# Biharmonic fundamental solution and the point-loaded clamped plate

A thin elastic disc of radius $a$ and thickness $t$, clamped at its rim and loaded at its centre by a transverse force $P$, has the deflection

$$
w(r)=\frac{P}{16\pi D}\left[a^2-r^2+2r^2\ln\frac{r}{a}\right],\qquad D=\frac{Et^3}{12(1-\nu^2)},
$$

under the premises of Section 1. Here $r$ is the distance from the centre, $E$ is Young's modulus and $\nu$ is Poisson's ratio. The logarithmic term is the response to the point force and comes from the fundamental solution of the biharmonic operator. The other two terms enforce the clamping.

## 1. Premises and conventions

The undeformed midplane is the disc $\Omega$ given by $r<a$ in the plane $z=0$, and the faces lie at $z=\pm t/2$. The load per unit area $q(x,y)$ and the midplane deflection $w(x,y)$ are both positive along $+z$. The load presses on the face $z=-t/2$, and tensile stress is positive.

Greek indices run over $x$ and $y$, and repeated indices are summed. We write $w_{\alpha\beta}=\partial_\alpha\partial_\beta w$ for the second derivatives, $\Delta=\partial_x^2+\partial_y^2$ for the Laplacian and $\Delta^2=\Delta\Delta$ for the biharmonic operator. The delta function $\delta$ is two-dimensional: $\int v\,\delta\,dA=v(0)$.

The model is the Kirchhoff plate, defined by the following premises.

1. **Material.** The plate is homogeneous, isotropic and linearly elastic, with $E>0$ and $-1<\nu<1/2$. It is flat and free of stress before loading.
2. **Kinematics.** The plate is thin, $t\ll a$. Normals to the midplane stay straight and normal to it, and points of the midplane have no in-plane displacement.
3. **Linear strains.** Terms quadratic in the displacement gradients are dropped from the strain.
4. **Plane stress.** The normal stress $\sigma_{zz}$ is set to zero in Hooke's law.
5. **Clamping.** At $r=a$, both $w=0$ and $\partial_r w=0$.
6. **Equilibrium.** The load is static, and the deflection minimises the elastic energy minus $\int q\,w\,dA$.

A deflection is called *admissible* if it is clamped and if it and its derivatives up to second order are square integrable. The admissible functions form the Sobolev space $H_0^2(\Omega)$. We use two standard theorems about this space. First, smooth functions that vanish near the rim are dense in it. Second, by the Sobolev embedding theorem in two dimensions, its members are continuous, and the value $v(0)$ depends continuously on $v$ in the norm of the space.

## 2. Bending energy

By premise 2, a normal tilts with the slope of the midplane, so the in-plane displacement at height $z$ is $u_\alpha=-z\,\partial_\alpha w$. By premise 3 the in-plane strain is

$$
\varepsilon_{\alpha\beta}=\tfrac12\left(\partial_\alpha u_\beta+\partial_\beta u_\alpha\right)=-z\,w_{\alpha\beta}.
$$

Hooke's law for an isotropic solid in plane stress gives

$$
\sigma_{\alpha\beta}=-\frac{Ez}{1-\nu^2}\left[(1-\nu)\,w_{\alpha\beta}+\nu\,\delta_{\alpha\beta}\,\Delta w\right],\tag{1}
$$

where $\delta_{\alpha\beta}$ is the Kronecker symbol. The transverse shear strains vanish by premise 2 and $\sigma_{zz}$ vanishes by premise 4, so the energy per unit volume is $\tfrac12\sigma_{\alpha\beta}\varepsilon_{\alpha\beta}$. This is proportional to $z^2$, whose integral through the thickness is $t^3/12$. The elastic energy is therefore

$$
U=\frac D2\int_\Omega\left[(1-\nu)\,w_{\alpha\beta}w_{\alpha\beta}+\nu\,(\Delta w)^2\right]dA,\qquad D=\frac{Et^3}{12(1-\nu^2)}.\tag{2}
$$

The constant $D$ is the flexural rigidity and has the dimension of force times length.

Clamping simplifies (2). Expanding the squares shows that

$$
w_{\alpha\beta}w_{\alpha\beta}=(\Delta w)^2-2\left(w_{xx}w_{yy}-w_{xy}^2\right).
$$

For smooth $w$ the last bracket is a divergence,

$$
w_{xx}w_{yy}-w_{xy}^2=\partial_x\left(w_{yy}\,\partial_xw\right)-\partial_y\left(w_{xy}\,\partial_xw\right),
$$

because the third derivatives on the right cancel. By the divergence theorem its integral is a rim integral in which each term contains $\partial_xw$. On the rim the tangential derivative vanishes because $w=0$ there, and the normal derivative vanishes by premise 5. Hence $\nabla w=0$ on the rim and the integral is zero. The density theorem extends this conclusion to every admissible $w$, so that

$$
U=\frac D2\int_\Omega(\Delta w)^2\,dA.\tag{3}
$$

## 3. The plate equation and uniqueness

The functional to be minimised is $\Pi[w]=U-\int_\Omega q\,w\,dA$. Adding an admissible variation $v$ to $w$ and expanding (3) gives

$$
\Pi[w+v]-\Pi[w]=\left[D\int_\Omega\Delta w\,\Delta v\,dA-\int_\Omega q\,v\,dA\right]+\frac D2\int_\Omega(\Delta v)^2\,dA.\tag{4}
$$

The square bracket is linear in $v$. If it were nonzero for some $v$, a small multiple of $v$ with the appropriate sign would lower $\Pi$. A minimum therefore satisfies

$$
D\int_\Omega\Delta w\,\Delta v\,dA=\int_\Omega q\,v\,dA\quad\text{for every admissible }v.\tag{5}
$$

For smooth $v$ vanishing near the rim, two integrations by parts move the Laplacian from $v$ onto $\Delta w$ without boundary terms. Thus (5) is the weak form of the plate equation $D\,\Delta^2w=q$.

A point force at the centre is the load $q=P\delta$. Its work term $Pw(0)$ is well defined by the embedding theorem, and (5) becomes

$$
D\int_\Omega\Delta w\,\Delta v\,dA=P\,v(0),\qquad\text{that is,}\qquad D\,\Delta^2w=P\,\delta.\tag{6}
$$

Conversely, suppose that an admissible $w$ satisfies (5) or (6). The right side of (4) then reduces to its last term, which is non-negative. That term vanishes when $\Delta v=0$, and in that case

$$
\int_\Omega|\nabla v|^2\,dA=-\int_\Omega v\,\Delta v\,dA=0.
$$

So $v$ is constant, and the rim condition makes it zero. Any admissible solution is thus the unique minimiser. We may consequently look for a solution among functions of $r$ alone: once one is found, it is the solution.

## 4. Radial biharmonic functions

For a function $f(r)$, with primes denoting $d/dr$, the matrix of second derivatives has the eigenvalue $f''$ in the radial direction and $f'/r$ in the azimuthal direction. Their sum is the Laplacian,

$$
\Delta f=f''+\frac{f'}{r}=\frac1r\,(rf')'.
$$

Away from the origin the load vanishes, so we need $\Delta^2f=0$ for $r>0$. Let $\ell$ be an arbitrary length that makes the argument of the logarithm dimensionless. Direct differentiation gives, for $r>0$,

$$
\Delta\left(r^2\ln\frac r\ell\right)=4\ln\frac r\ell+4,\qquad \Delta r^2=4,\qquad \Delta\ln\frac r\ell=0.\tag{7}
$$

A second application of $\Delta$ annihilates each right side. The equation $\Delta^2f=0$ is a linear ordinary differential equation of fourth order, and together with the constant we have four independent solutions. Its general solution is therefore

$$
f=c_1\,r^2\ln\frac r\ell+c_2\,r^2+c_3\ln\frac r\ell+c_4.\tag{8}
$$

The function $\ln(r/\ell)$ has the second derivatives $-1/r^2$ and $+1/r^2$ in the two principal directions. The integral of their squares contains $\int r^{-3}\,dr$, which diverges at the origin, so admissibility requires $c_3=0$.

For $\Phi=r^2\ln(r/\ell)$, the function and its gradient tend to zero at the origin, and

$$
\partial_\alpha\partial_\beta\Phi=\delta_{\alpha\beta}\left(2\ln\frac r\ell+1\right)+\frac{2x_\alpha x_\beta}{r^2}.
$$

These derivatives grow logarithmically as $r\to0$ and are square integrable over a disc. The remaining terms $r^2$ and $1$ are smooth and biharmonic at the origin as well, so they carry no load. The point force must be carried by $\Phi$.

## 5. The fundamental solution

A fundamental solution is a function $G$ with $\Delta^2G=\delta$ in the sense of distributions. This means that

$$
\int G\,\Delta^2v\,dA=v(0)
$$

for every smooth test function $v$ that vanishes outside a bounded region of the plane. We evaluate this integral with $\Phi$ in place of $G$.

Remove a small disc of radius $\epsilon$ around the origin. On the boundary of the remaining region the outward normal points along $-r$, so Green's second identity reads

$$
\int_{r>\epsilon}\left(f\,\Delta g-g\,\Delta f\right)dA=-\oint_{r=\epsilon}\left(f\,\partial_rg-g\,\partial_rf\right)ds,\tag{9}
$$

provided that $f$ and $g$ are smooth for $r\ge\epsilon$ and $g$ vanishes at large distances.

**First step.** Take $f=\Phi$ and $g=\Delta v$. On the small circle, $\Phi$ is of order $\epsilon^2\ln\epsilon$, $\partial_r\Phi$ is of order $\epsilon\ln\epsilon$, and the derivatives of $v$ are bounded. The circumference is $2\pi\epsilon$, so the right side of (9) is of order $\epsilon^2\ln\epsilon$ and tends to zero. Since $\Delta\Phi$ is integrable at the origin, the limit is

$$
\int\Phi\,\Delta^2v\,dA=\int\Delta\Phi\,\Delta v\,dA.
$$

**Second step.** Take $f=\Delta\Phi$ and $g=v$. By (7), $f=4\ln(r/\ell)+4$ is harmonic for $r>\epsilon$ and has $\partial_rf=4/r$. Equation (9) gives

$$
\int_{r>\epsilon}\Delta\Phi\,\Delta v\,dA=-\left(4\ln\frac\epsilon\ell+4\right)\oint_{r=\epsilon}\partial_rv\,ds+\frac4\epsilon\oint_{r=\epsilon}v\,ds.
$$

The first term is bounded by a multiple of $\epsilon\,|\ln(\epsilon/\ell)|$ for small $\epsilon$ and tends to zero. The second is $8\pi$ times the mean of $v$ on the circle, and this mean tends to $v(0)$. Combining the two steps,

$$
\int\Phi\,\Delta^2v\,dA=\int\Delta\Phi\,\Delta v\,dA=8\pi\,v(0).\tag{10}
$$

Thus $\Delta^2\Phi=8\pi\delta$. The fundamental solution, and the corresponding particular solution of $D\Delta^2w=P\delta$, are

$$
\boxed{\,G(r)=\frac{r^2}{8\pi}\ln\frac r\ell,\qquad w_{\mathrm p}(r)=\frac{P\,r^2}{8\pi D}\ln\frac r\ell\,}\tag{11}
$$

Changing $\ell$ adds a multiple of $r^2$, which is biharmonic in the whole plane. The differential equation therefore leaves $\ell$ free, and boundary conditions are needed to fix the deflection.

## 6. The clamped disc

Choose $\ell=a$; any other choice is absorbed in $c_2$. With $c_1$ from (11) and $c_3=0$, equation (8) becomes

$$
w=\frac{P}{8\pi D}\,r^2\ln\frac ra+c_2\,r^2+c_4.
$$

The two clamping conditions are

$$
w'(a)=\frac{Pa}{8\pi D}+2c_2a=0,\qquad w(a)=c_2a^2+c_4=0.
$$

The first gives $c_2=-P/(16\pi D)$, and the second then gives $c_4=Pa^2/(16\pi D)$. Hence

$$
\boxed{\,w(r)=\frac{P}{16\pi D}\left[a^2-r^2+2r^2\ln\frac ra\right]\,}\tag{12}
$$

This function is clamped and has square-integrable second derivatives, so it is admissible. To verify (6), first take a smooth $v$ that vanishes near the rim. By (10) the logarithmic term contributes $Pv(0)$ to the left side. The polynomial terms contribute $4c_2D\int\Delta v\,dA$, which is zero by the divergence theorem. Both sides of (6) are continuous in $v$, so the equality extends to all admissible $v$. By Section 3, (12) is the unique equilibrium deflection under premises 1 to 6.

Equation (12) adds the polynomial clamping terms to the point-force term $w_{\mathrm p}$ with $\ell=a$, and the figure shows both parts and their sum in units of $Pa^2/(16\pi D)$, in which the curves are the same for every plate. The point-force term vanishes at the centre and at the rim, but it reaches the rim with a nonzero slope. The polynomial has the opposite slope there, so the sum meets the rim horizontally, as clamping requires.

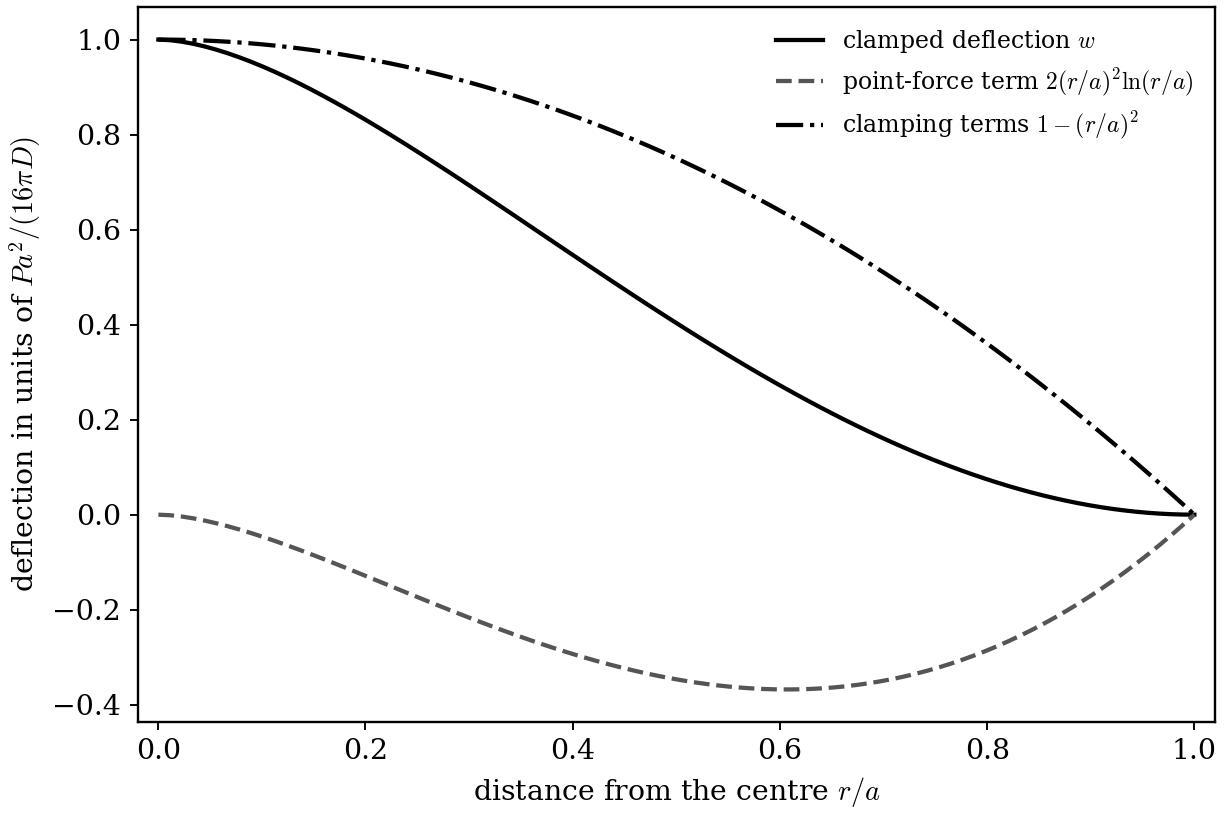

### Deflection, stiffness and slope

As $r\to0$ the logarithmic term vanishes. The central deflection $w_0$ and the stiffness $k=P/w_0$ are

$$
w_0=\frac{Pa^2}{16\pi D},\qquad k=\frac{16\pi D}{a^2}=\frac{4\pi E\,t^3}{3(1-\nu^2)\,a^2}.\tag{13}
$$

Differentiating (12) gives

$$
w'=\frac{Pr}{4\pi D}\ln\frac ra,\qquad w''=\frac{P}{4\pi D}\left(\ln\frac ra+1\right),\qquad \Delta w=\frac{P}{4\pi D}\left(2\ln\frac ra+1\right).\tag{14}
$$

From here on we take $P>0$. Then $w'<0$ for $0<r<a$, so the deflection falls monotonically from $w_0$ to zero and is positive inside the disc. The profile is steepest where $w''=0$, at $r=a/e$, with $e$ the base of natural logarithms. There

$$
|w'|_{\max}=\frac{Pa}{4\pi eD}=\frac{4w_0}{e\,a}.\tag{15}
$$

### Stored energy

Insert $\Delta w$ from (14) into (3) and substitute $s=r/a$. The integrals of $s\ln^2s$, $s\ln s$ and $s$ from 0 to 1 are $1/4$, $-1/4$ and $1/2$, so

$$
U=\frac{P^2a^2}{16\pi D}\int_0^1s\,(2\ln s+1)^2\,ds=\frac{P^2a^2}{32\pi D}=\tfrac12Pw_0.\tag{16}
$$

The stored energy is finite and equals the work done when the force is raised slowly from zero to $P$ against the stiffness $k$.

### The dropped strain term

Premise 3 drops the term $\tfrac12w'^2$ from the radial strain. Evaluated on (12), its largest value is $8w_0^2/(e^2a^2)$ by (15). The retained bending strain on a face at the rim has the magnitude $\tfrac12t\,w''(a)=2tw_0/a^2$. The ratio of the two is

$$
\rho=\frac{4}{e^2}\,\frac{w_0}{t}.\tag{17}
$$

Requiring $\rho\ll1$ therefore amounts to requiring a central deflection small compared with the thickness.

## 7. Moments, shear force and stress

Define the bending moments per unit length by $M_{\alpha\beta}=\int z\,\sigma_{\alpha\beta}\,dz$, integrated through the thickness. Equation (1) gives

$$
M_{\alpha\beta}=-D\left[(1-\nu)\,w_{\alpha\beta}+\nu\,\delta_{\alpha\beta}\,\Delta w\right],\qquad \sigma_{\alpha\beta}=\frac{12z}{t^3}\,M_{\alpha\beta}.\tag{18}
$$

With (14), the radial and azimuthal moments are

$$
M_r=-D\left(w''+\nu\frac{w'}{r}\right)=\frac{P}{4\pi}\left[(1+\nu)\ln\frac ar-1\right],
$$

$$
M_\theta=-D\left(\frac{w'}{r}+\nu w''\right)=\frac{P}{4\pi}\left[(1+\nu)\ln\frac ar-\nu\right].
$$

The radial moment changes sign at $r_0=a\,e^{-1/(1+\nu)}$ and reaches $-P/(4\pi)$ at the rim. By (18), the loaded face $z=-t/2$ is in radial tension there, with

$$
\sigma_{\mathrm{rim}}=\frac{3P}{2\pi t^2}.\tag{19}
$$

This stress is independent of the radius and of the elastic constants.

The transverse shear force per unit length, $Q_\alpha=\int\sigma_{\alpha z}\,dz$, follows from the equilibrium condition $\partial_\beta\sigma_{\alpha\beta}+\partial_z\sigma_{\alpha z}=0$. Multiply this by $z$ and integrate through the thickness, with no shear traction on the faces. The result is $Q_\alpha=\partial_\beta M_{\alpha\beta}=-D\,\partial_\alpha\Delta w$. With (14),

$$
Q_r=-\frac{P}{2\pi r},\qquad 2\pi r\,Q_r+P=0.
$$

The shear force on each concentric circle balances the applied force, which confirms the factor $8\pi$ in (11) by statics.

## 8. Spreading the force over a small circle

The moments of Section 7 diverge logarithmically at the centre, so a point force defines no finite central stress. To obtain one, spread the same force uniformly over a radius $b\le a$: take $q=P/(\pi b^2)$ for $r<b$ and $q=0$ outside. Write $\eta=b/a$ and call the resulting deflection $w_b$.

**Central deflection.** Put $v=w_b$ in (6), and put $v=w$ in equation (5) for $w_b$. The left sides coincide, so

$$
P\,w_b(0)=\int_\Omega q\,w\,dA.
$$

Thus $w/P$ is the Green's function that gives the central deflection under a distributed load. Inserting (12) and using $\int_0^br^3\ln(r/a)\,dr=\tfrac14b^4\ln\eta-\tfrac1{16}b^4$, we find

$$
w_b(0)=\frac{2}{b^2}\int_0^bw\,r\,dr=w_0\left(1-\tfrac34\eta^2+\eta^2\ln\eta\right).\tag{20}
$$

This tends to $w_0$ as $b\to0$.

**Stresses.** Let $\psi=\Delta w_b$. Integrating $D\Delta\psi=q$ over a disc of radius $r$ shows that $2\pi rD\psi'$ equals the enclosed force. That force is $Pr^2/b^2$ for $r<b$ and $P$ for $r>b$. One more integration, with $\psi$ continuous at $r=b$, gives

$$
\psi=\frac{P}{4\pi D}\times\begin{cases}r^2/b^2-1+2\ln\eta+c_5, & r\le b,\\ 2\ln(r/a)+c_5, & r\ge b.\end{cases}
$$

The constant $c_5$ follows from the zero slope at the rim:

$$
0=a\,w_b'(a)=\int_0^a\psi\,r\,dr=\frac{Pa^2}{4\pi D}\left(\frac{c_5}{2}-\frac12+\frac{\eta^2}{4}\right),\qquad c_5=1-\frac{\eta^2}{2}.
$$

At the centre the two principal curvatures are equal by symmetry, so $w_b''=w_b'/r=\psi(0)/2$ and both moments equal $-D(1+\nu)\psi(0)/2$. At the rim $w_b'=0$, so $M_r=-D\psi(a)$. By (18), the tensile stress at the centre of the face $z=+t/2$ and the radial tensile stress at the rim of the face $z=-t/2$ are

$$
\sigma_{\mathrm c}=\frac{3(1+\nu)P}{2\pi t^2}\left(\ln\frac1\eta+\frac{\eta^2}{4}\right),\qquad \sigma_{\mathrm{rim},b}=\frac{3P}{2\pi t^2}\left(1-\frac{\eta^2}{2}\right).\tag{21}
$$

As $b\to0$ the second expression tends to (19).

## 9. Numerical illustration: a clamped aluminium foil

Take an aluminium disc of radius $a$ = 1 mm and thickness $t$ = 20 µm, loaded at its centre by $P$ = 1 mN. The compiled room-temperature elastic constants of fcc aluminium, as listed by Blaschke, are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa.

Premise 1 requires isotropic constants. We assume a model foil made of randomly oriented grains much smaller than $t$, with no initial tension and a linear elastic response. The results below belong to this model.

The stiffness of a cubic crystal has the eigenvalue $3\kappa$ for a uniform dilatation, $2C'$ for the two traceless diagonal strains and $2C_{44}$ for the three off-diagonal shears, where

$$
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad C'=\frac{C_{11}-C_{12}}{2}.
$$

Rotations leave the dilatation unchanged, so the bulk modulus of the aggregate is $\kappa$ = 75.9 GPa. Averaging over orientations produces an isotropic tensor and preserves the trace over the five traceless strains. Averaging the stiffness (Voigt) or the compliance (Reuss) therefore gives the shear moduli

$$
\mu_{\mathrm V}=\frac{2C'+3C_{44}}{5},\qquad \mu_{\mathrm R}=\frac{5}{2/C'+3/C_{44}}.
$$

Their values are 26.27 GPa and 26.02 GPa. We assume that the shear modulus $\mu$ of the foil is their arithmetic mean, 26.14 GPa. The isotropic relations

$$
E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}
$$

then give $E$ = 70.4 GPa and $\nu$ = 0.345. The results for the point force are:

| Quantity | Source | Value |
|---|---|---|
| Flexural rigidity $D$ | (2) | 5.33 × 10⁻⁵ N m |
| Central deflection $w_0$ | (13) | 374 nm |
| Stiffness $k$ | (13) | 2680 N/m |
| Largest slope | (15) | 5.50 × 10⁻⁴ |
| Stored energy $U$ | (16) | 1.87 × 10⁻¹⁰ J |
| Radius $r_0$ at which $M_r$ changes sign | Section 7 | 0.476 mm |
| Radial stress at the rim | (19) | 1.19 MPa |

Using $\mu_{\mathrm V}$ or $\mu_{\mathrm R}$ in place of their mean gives a central deflection of 372 nm or 375 nm, respectively. The ratios that enter the premises of a thin plate and of linear strains are $t/a$ = 0.020 and $w_0/t$ = 0.0187, and (17) gives $\rho$ = 0.0101.

If the force is spread over an assumed radius $b$ = 0.1 mm, equation (20) gives a central deflection of 362 nm, which is 3.1 % below the point-force value. By (21), the model foil then carries a tensile stress of 3.70 MPa at the centre of the unloaded face, larger than the radial stress of 1.19 MPa at the rim of the loaded face.